An electron of energy $E = 0.6$ eV meets a barrier of width $d = 0.8$ nm whose edge $U(x)$ starts at 3.58 eV and falls linearly, because 5.4 V lie across it. In this exactly solved model, a transfer matrix $M$ carries the pair $(\psi, \psi'/m)$ from $x=0$ to $x=d$, where $\psi$ is the wave function and $m = 0.49$ is the barrier mass in units of the free electron mass. Three starting pairs show what $M$ does.

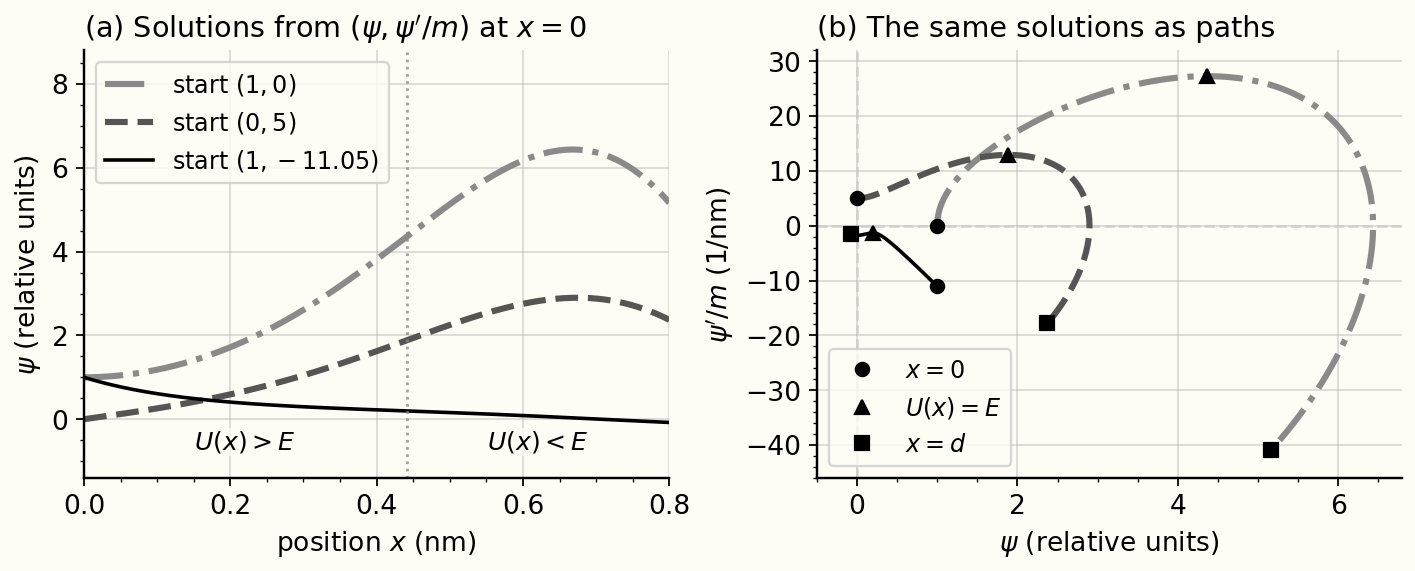

In panel (b), each path runs from its circle to its square. The square of the grey dash-dotted path is the first column of $M$; the square of the dashed path, divided by 5, is the second. So the four matrix elements are places on a map, and we can ask where they go when the barrier changes.

**The change:** halve the voltage to 2.7 V, and keep everything else, including the three starts.

The barrier edge now ends at $3.58 - 2.7 = 0.88$ eV, still above $E$. The dotted line leaves panel (a), and the triangles vanish from panel (b). To see what this does to the paths, write $q = \psi'/m$. Then

$$\psi' = m\,q, \qquad q' = \frac{U(x)-E}{C}\,\psi, \qquad C = 0.0381\ \text{eV nm}^2.$$

The second equation explains why each triangle on the two upper paths sits at the top of its arch: for positive $\psi$, $q$ climbs while $U>E$ and falls once $U<E$. Without the second region, there is no descent.

**Prediction 1: the two arches open.** Both upper paths keep climbing to the right until $x=d$. We can even say how far they get, at least. At every $x>0$ the new barrier is higher than the old one, so both $q$ and $\psi$ grow faster than before. The new grey square must therefore lie higher than the present grey triangle and further right than the rightmost point of the present grey path. Read off those two values and you have lower bounds for the first column of $M$. The dashed path gives bounds for the second column in the same way, after division by 5. The bottom row of $M$, now negative, becomes positive.

**Prediction 2: the black curve turns upward.** Its start was chosen to give the solution that decays into the present barrier. Does the same start still work in the new one?

Look at the black triangle: when the path reaches it, $q$ has risen from $-11.05$ to less than 2 units below zero. The higher barrier adds to this rise. The voltage change lifts the edge by $\Delta U = 3.375\,x$ (in eV, with $x$ in nm), and the extra gain in $q$ is at least

$$\frac{1}{C}\int_0^{0.44} \Delta U\,\psi\,dx,$$

with $\psi$ taken from the present black curve, since the new one lies above it. In panel (a), that curve stays above about 0.4 up to $x = 0.2$ nm, and above about 0.2 from there to the dotted line. With the mean lift in each stretch, this gives

$$\frac{0.3375\times0.2\times0.4 \;+\; 1.08\times0.24\times0.2}{0.0381} \approx 2.1.$$

That is enough to carry $q$ through zero before $x = 0.44$ nm. There $\psi$ has a minimum, still positive. From then on, positive $\psi$ raises $q$ and positive $q$ raises $\psi$, so the curve grows all the way to $x=d$.

In panel (b), the black path should become a hairpin: leftward and up from its circle, vertical as it crosses $q=0$, then away to the upper right. Its square moves from the lower left of the origin to the same quadrant as the other two.

The decaying solution has not disappeared. It now needs a steeper downward start, because a start that suits one barrier contains some of the growing solution in another, and the growing part takes over with distance.

The voltages belong to the model: even after halving, the field is about 34 MV/cm, more than most dielectrics sustain, and breakdown is left out. Within the model, the test is simple: redraw panel (b) at 2.7 V, and all three squares should stand above the horizontal zero line.

Timing: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
